Albrecht–Hutley frequency factors of preresonance Raman scattering

1. Conventions

SI units are used. Each ν is a wavenumber, that is, an energy divided by hc; the matching angular frequency is 2πcν. The incident light has wavenumber ν₀ and the vibration has wavenumber ν_m. The Stokes Raman line of the fundamental 0 → 1 lies at

ν_R = ν₀ − ν_m > 0.

The indices ρ and τ label Cartesian components. The cross section σ counts photons: it is the number of photons scattered per molecule and unit time, divided by the incident photon flux. The aim is σ as a function of ν₀ below the first electronic absorption.

2. Premises

P1. The molecule has a ground state g and two excited states e and s. The three are nondegenerate and have real wavefunctions. They are taken at the equilibrium geometry of g and serve as a fixed electronic basis. The vertical excitation wavenumbers are ν_e < ν_s.

P2. There is one harmonic mode, with ladder operators b and b†, dimensionless coordinate q = (b + b†)/√2 and ground-state levels |0⟩, |1⟩, … Hence ⟨1|0⟩ = 0 and ⟨1|q|0⟩ = 1/√2. The molecule starts in |g,0⟩, which is the zero of energy, and ends in |g,1⟩.

P3. The vibronic coupling is linear in q and acts within the pair e, s. In that pair the Hamiltonian, divided by hc, is D + W, with

D = ν_e|e⟩⟨e| + ν_s|s⟩⟨s|,
W = ν_m b†b + qK,  (1)
K = κ_e|e⟩⟨e| + κ_s|s⟩⟨s| + η(|e⟩⟨s| + |s⟩⟨e|).

D is the electronic energy and W the vibrational energy, coupling included. The real constants κ_e and κ_s are the slopes of the excited potentials at q = 0. The real constant η mixes e with s.

P4. The light is weak and acts through the electric dipole, in second-order perturbation theory. The dipole matrix elements in the fixed basis do not depend on q. The transition dipoles from g are the real vectors μ_e and μ_s.

P5. Preresonance: ν₀ lies below the lowest excited vibronic level, and ν_m, |κ_e|, |κ_s| and |η| are all small compared with ν_e − ν₀. Level widths are set to zero.

P6. The molecules scatter independently, in vacuum, and are randomly oriented. Rotational structure is not resolved.

3. From the polarizability to the cross section

Under P4 the transition polarizability is given by the Kramers–Heisenberg formula. With i = |g,0⟩, f = |g,1⟩ and intermediate levels r at wavenumbers ν_r,

α_ρτ = (1/hc) Σ_r [⟨f|μ_ρ|r⟩⟨r|μ_τ|i⟩/(ν_r − ν₀) + ⟨f|μ_τ|r⟩⟨r|μ_ρ|i⟩/(ν_r + ν_R)].  (2)

In the first term absorption precedes emission; in the second the order is reversed. Levels r within g drop out: by P4 the dipole cannot change the vibrational quantum number within g, and r cannot be both |g,0⟩ and |g,1⟩.

A field of amplitude E₀ and unit polarization u₀ induces a transition dipole of amplitude α·u₀E₀, which oscillates at ω_R = 2πcν_R. By the dipole radiation law, the power per solid angle with polarization u_R is

dP/dΩ = ω_R⁴ |u_R·α·u₀|² E₀²/(32π²ε₀c³).

Divide by the incident intensity ε₀cE₀²/2. The result is π²ν_R⁴|u_R·α·u₀|²/ε₀², a ratio of energy flows. To count photons, divide the scattered power by hcν_R and the intensity by hcν₀. This multiplies the ratio by ν₀/ν_R:

dσ/dΩ = (π²/ε₀²) ν₀ν_R³ ⟨|u_R·α·u₀|²⟩.  (3)

The outer brackets denote the orientational average of P6. The remaining dependence on ν₀ is contained in α.

4. Expansion of the denominators

The levels r are the eigenstates of D + W. By closure, the sum of |r⟩⟨r|/(ν_r − ν₀) is the operator (D − ν₀ + W)⁻¹. Define

G = (D − ν₀)⁻¹.

G is diagonal in e and s, with elements 1/(ν_j − ν₀), and does not act on the vibration. Write Z = (D − ν₀ + W)⁻¹. Multiplying out shows that Z = G − GWZ and Z = G − ZWG. Insert the second relation into the first:

Z = G − GWG + GWZWG.  (4)

The last term is of second order in W. On the strength of P5 it is dropped; section 8 evaluates it for one state.

Take the vibrational matrix element between ⟨1| and |0⟩.

Order zero: ⟨1|G|0⟩ = G⟨1|0⟩ = 0. If the vibrational energy is left out of the denominators, there is no Raman scattering.

Order one: b†b|0⟩ = 0, so ⟨1|W|0⟩ = K⟨1|q|0⟩ = K/√2. Therefore

⟨1|Z|0⟩ ≈ −GKG/√2.  (5)

In the second term of (2) use ν_R = ν₀ − ν_m, so that

D + W + ν_R = (D + ν₀) + (W − ν_m).

Expand in W − ν_m with G₊ = (D + ν₀)⁻¹. The constant ν_m has no element between ⟨1| and |0⟩, so this term gives −G₊KG₊/√2.

Now attach the transition dipoles. With j and k running over e and s, the first term of (2) carries μ_jρ μ_kτ and the second carries μ_jτ μ_kρ. Since K_jk = K_kj, the labels j and k may be exchanged in the second term. Both terms then have the same numerator:

α_ρτ = −(1/(√2 hc)) Σ_jk K_jk μ_jρ μ_kτ Φ_jk,  (6)

Φ_jk = 1/[(ν_j − ν₀)(ν_k − ν₀)] + 1/[(ν_j + ν₀)(ν_k + ν₀)].

The two denominators equal ν_jν_k + ν₀² ∓ ν₀(ν_j + ν_k). When the fractions are added, the parts linear in ν₀ cancel in the numerator:

Φ_jk = 2(ν_jν_k + ν₀²)/[(ν_j² − ν₀²)(ν_k² − ν₀²)].  (7)

Both K and Φ are symmetric in j and k, so at this order α is a symmetric tensor.

5. The two frequency factors

A term, one state. The term j = k = e of (6) contains Φ_ee = 2F_A, where

F_A = (ν_e² + ν₀²)/(ν_e² − ν₀²)².  (8)

Its contribution to the polarizability is

α_ρτ(A) = −(√2 κ_e/hc) μ_eρ μ_eτ F_A.  (9)

State s gives a term of the same form, with s in place of e.

B term, two coupled states. The terms (j,k) = (e,s) and (s,e) share the factor Φ_es = F_B, where

F_B = 2(ν_eν_s + ν₀²)/[(ν_e² − ν₀²)(ν_s² − ν₀²)].  (10)

Together they give

α_ρτ(B) = −(η/(√2 hc)) (μ_eρ μ_sτ + μ_sρ μ_eτ) F_B.  (11)

F_A and F_B are the Albrecht–Hutley factors. Both have the dimension of a length squared.

Symmetry. K is the derivative of the electronic Hamiltonian with respect to q, divided by hc, and transforms like q. The square of a real nondegenerate wavefunction is totally symmetric. By the vanishing-integral theorem, κ_e and κ_s are therefore zero unless the mode is totally symmetric. Likewise η is zero unless the product of the symmetry species of e and s is that of the mode.

Cross section. Consider two cases.

Case A: κ_e ≠ 0, with κ_s = η = 0.
Case B: η ≠ 0, with κ_e = κ_s = 0.

In each case α is a scalar F times a tensor that does not depend on ν₀. The orientational average in (3) acts on that tensor and yields a constant. For a fixed scattering geometry,

dσ/dΩ ∝ ν₀ν_R³F², with F = F_A in case A and F = F_B in case B.  (12)

If several couplings are present, their amplitudes add in (6) before squaring, and the cross section contains cross terms such as F_A F_B.

The constant for parallel dipoles. Let both transition dipoles lie along one molecular unit vector n, with signed lengths μ_e and μ_s. Then α_ρτ = α_n n_ρ n_τ, with

α_n = −√2 κ_e μ_e² F_A/(hc) in case A,
α_n = −√2 η μ_e μ_s F_B/(hc) in case B.

Let the incident light be polarized along z. Observe along y and accept both scattered polarizations, z and x. With n_z = cos θ and n_x = sin θ cos φ, averaging over the sphere gives

⟨n_z⁴⟩ = 1/5 and ⟨n_x²n_z²⟩ = 1/15.

Their sum is 4/15. Equation (3) becomes

dσ_A/dΩ = [8π²κ_e²μ_e⁴/(15ε₀²h²c²)] ν₀ν_R³F_A²,  (13)

dσ_B/dΩ = [8π²η²μ_e²μ_s²/(15ε₀²h²c²)] ν₀ν_R³F_B².  (14)

6. Second route: nuclei held fixed

At fixed q the electronic Hamiltonian of the pair is D + qK. Its eigenvalues ν_j(q) and transition dipoles μ_j(q) give the ordinary polarizability

α_ρτ(q) = (1/hc) Σ_j p(ν_j(q)) μ_jρ(q) μ_jτ(q),

p(ν) = 1/(ν − ν₀) + 1/(ν + ν₀) = 2ν/(ν² − ν₀²).

The part linear in q has the 0 → 1 matrix element (1/√2) dα/dq, with the derivative taken at q = 0. First-order perturbation theory in qK gives two kinds of change.

The energies shift: ν_e(q) = ν_e + κ_e q. Differentiating p gives

dp/dν_e = −2(ν_e² + ν₀²)/(ν_e² − ν₀²)² = −2F_A.

Multiplying by κ_e μ_eρ μ_eτ/(√2 hc) reproduces (9).

The states mix (Herzberg–Teller coupling):

μ_e(q) = μ_e + ηq μ_s/(ν_e − ν_s),
μ_s(q) = μ_s − ηq μ_e/(ν_e − ν_s).

This adds to dα_ρτ/dq the amount

(η/hc)(μ_eρ μ_sτ + μ_sρ μ_eτ) [p(ν_e) − p(ν_s)]/(ν_e − ν_s).

Over a common denominator, p(ν_e) − p(ν_s) = (ν_s − ν_e)F_B. The gap cancels, and division by √2 reproduces (11).

Thus the A term describes modulation of an excitation energy by the vibration, and the B term describes modulation of the transition dipoles.

7. Consequences

Low incident wavenumber. For ν₀ ≪ ν_e the factors tend to constants, F_A → 1/ν_e² and F_B → 2/(ν_eν_s). The cross section then follows ν₀ν_R³.

Merging states. For ν_s → ν_e, (10) gives F_B → 2F_A. In this limit the two cases have the same dependence on ν₀.

Approach to resonance. Put δ = ν_e − ν₀. Let δ be small compared with ν_e and with ν_s − ν_e, but large enough for P5. Then ν_e² − ν₀² ≈ 2ν_eδ, and

F_A ≈ 1/(2δ²),  F_B ≈ 1/[δ(ν_s − ν_e)].

The cross section divided by ν₀ν_R³ grows as δ⁻⁴ in case A and as δ⁻² in case B.

Slopes. With a prime for d/dν₀,

F_A′/F_A = 2ν₀[1/(ν_e² + ν₀²) + 2/(ν_e² − ν₀²)],  (15)

F_B′/F_B = 2ν₀[1/(ν_eν_s + ν₀²) + 1/(ν_e² − ν₀²) + 1/(ν_s² − ν₀²)].  (16)

For 0 < ν₀ < ν_e every term is positive, so both factors increase with ν₀. Because ν_s > ν_e, the first and third terms of (16) are smaller than their counterparts in (15). Hence F_A has the larger relative slope throughout this range.

8. Case A without the expansion

For a single state the sum (2) can be written out. Put κ = κ_e and β = κ/(√2 ν_m). Completing the square in (1) gives

W = ν_m[(b† + β)(b + β) − β²].

This is a displaced oscillator. Its eigenstates χ_v, with v = 0, 1, 2, …, have the vibrational energies

w_v = ν_m(v − β²),

measured from the vertical excitation ν_e.

The state |0⟩ obeys (b + β)|0⟩ = β|0⟩. It is a coherent state of the displaced oscillator, so its Franck–Condon factors form a Poisson distribution:

P_v = |⟨χ_v|0⟩|² = exp(−β²) β^(2v)/v!.

Next, W|0⟩ = βν_m|1⟩. Projecting on χ_v gives w_v⟨χ_v|0⟩ = βν_m⟨χ_v|1⟩. With real overlaps it follows that

c_v = ⟨1|χ_v⟩⟨χ_v|0⟩ = P_v(v − β²)/β.

Define

T(x) = ⟨1|(x + W)⁻¹|0⟩ = Σ_v c_v/(x + w_v).  (17)

Then (2) takes the form (9), with F_A replaced by the Franck–Condon factor sum

F_FC = −[T(ν_e − ν₀) + T(ν_e + ν_R)]/(√2 κ).  (18)

The expansion of section 4 now reads 1/(x + w_v) ≈ 1/x − w_v/x². The Poisson distribution has mean and variance β², so

Σ_v c_v = 0 and Σ_v c_v w_v = βν_m = κ/√2.

Hence T(x) ≈ −κ/(√2 x²), in agreement with (5).

Higher orders follow from W|0⟩ = (κ/√2)|1⟩ and W|1⟩ = (κ/√2)|0⟩ + ν_m|1⟩ + κ|2⟩:

⟨1|W²|0⟩ = (κ/√2)ν_m,
⟨1|W³|0⟩ = (κ/√2)(ν_m² + 3κ²/2).

For large x, therefore,

T(x) = −(κ/(√2 x²)) [1 − ν_m/x + (ν_m² + 3κ²/2)/x² − …].  (19)

The expansion parameters are ν_m/x and κ/x, which P5 takes to be small.

Keep the first correction. In the first term of (18), x = ν_e − ν₀, and

1/x² − ν_m/x³ = 1/(ν_e − ν₀)² − ν_m/(ν_e − ν₀)³.

In the second, x = ν_e + ν₀ − ν_m, and to first order in ν_m

1/x² − ν_m/x³ ≈ 1/(ν_e + ν₀)² + ν_m/(ν_e + ν₀)³.

Differentiating 2F_A = (ν_e − ν₀)⁻² + (ν_e + ν₀)⁻² gives F_A′ = (ν_e − ν₀)⁻³ − (ν_e + ν₀)⁻³. The two lines therefore add to 2F_A − ν_mF_A′, and

F_FC ≈ F_A − (ν_m/2)F_A′ ≈ F_A(ν₀ − ν_m/2).  (20)

The first correction is absorbed by evaluating F_A at the mean of the incident and scattered wavenumbers. Let σ_FC be the cross section (13) with F_FC in place of F_A. Squaring (20) gives, to first order,

σ_FC/σ_A − 1 ≈ −ν_m F_A′/F_A.  (21)

9. Numerical illustration: a model of the 802 cm⁻¹ band of cyclohexane

The band position ν_m = 802 cm⁻¹ is given. The molecule is represented by a model obeying P1 to P6, with a totally symmetric mode and parallel transition dipoles. The following parameters are assumed:

ν_e = 80000 cm⁻¹ and ν_s = 120000 cm⁻¹;
μ_e = μ_s = 5 debye;
κ_e = 1000 cm⁻¹ in case A, and η = 1000 cm⁻¹ in case B.

All results below belong to this model and are not measured properties of cyclohexane.

The incident wavelengths λ₀ = 1/ν₀ run from 1064 nm to 213 nm. The smallest detuning, at 213 nm, is δ = 3.31 × 10⁴ cm⁻¹. There ν_m/δ = 0.024, κ_e/δ = 0.030 and η/δ = 0.030, so the couplings and the vibrational quantum are small in the sense of P5.

Take 532 nm as the reference, with ν₀ = 18797 cm⁻¹ and ν_R = 17995 cm⁻¹. Equations (8) and (10) give

F_A = 1.85 × 10⁻¹⁰ cm² and F_B = 2.34 × 10⁻¹⁰ cm².

Equations (13) and (14) then give

dσ_A/dΩ = 4.92 × 10⁻³² cm² sr⁻¹,
dσ_B/dΩ = 7.92 × 10⁻³² cm² sr⁻¹.

In a ratio of cross sections at two wavelengths the dipoles and coupling constants cancel, by (12). The table lists each quantity divided by its value at the reference wavelength.

λ₀ (nm) | ν₀ν_R³ | σ_A | σ_B
1064 | 0.0545 | 0.0424 | 0.0457
532 | 1 | 1 | 1
355 | 5.27 | 8.09 | 7.13
266 | 17.1 | 49.5 | 36.0
213 | 42.1 | 295 | 163

Between 532 nm and 213 nm the factor ν₀ν_R³ grows 42.1-fold. The factor F² multiplies this by a further 7.00 in case A and 3.87 in case B. Case A has the larger gain, as (15) and (16) require.

The plot below shows σ_A, σ_B and the factor ν₀ν_R³ against ν₀ on a logarithmic vertical scale, each divided by its value at 532 nm, for ν_e = 80000 cm⁻¹, ν_s = 120000 cm⁻¹ and ν_m = 802 cm⁻¹. At low ν₀ both cross sections stay close to ν₀ν_R³. As ν₀ increases toward ν_e they rise ever further above it, σ_A faster than σ_B.

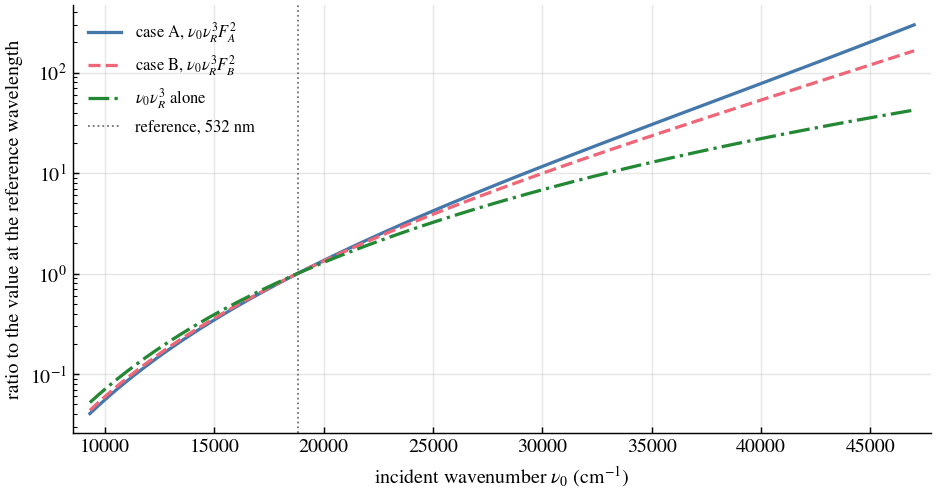

The error of the expansion in case A follows from the sum (17). At 532 nm, σ_FC/σ_A − 1 is −1.35 %, and the first-order estimate (21) is −1.44 %. At 213 nm the two values are −4.07 % and −4.46 %. With F_A evaluated at ν₀ − ν_m/2, as in (20), the deviation at 213 nm falls in magnitude to 0.27 %.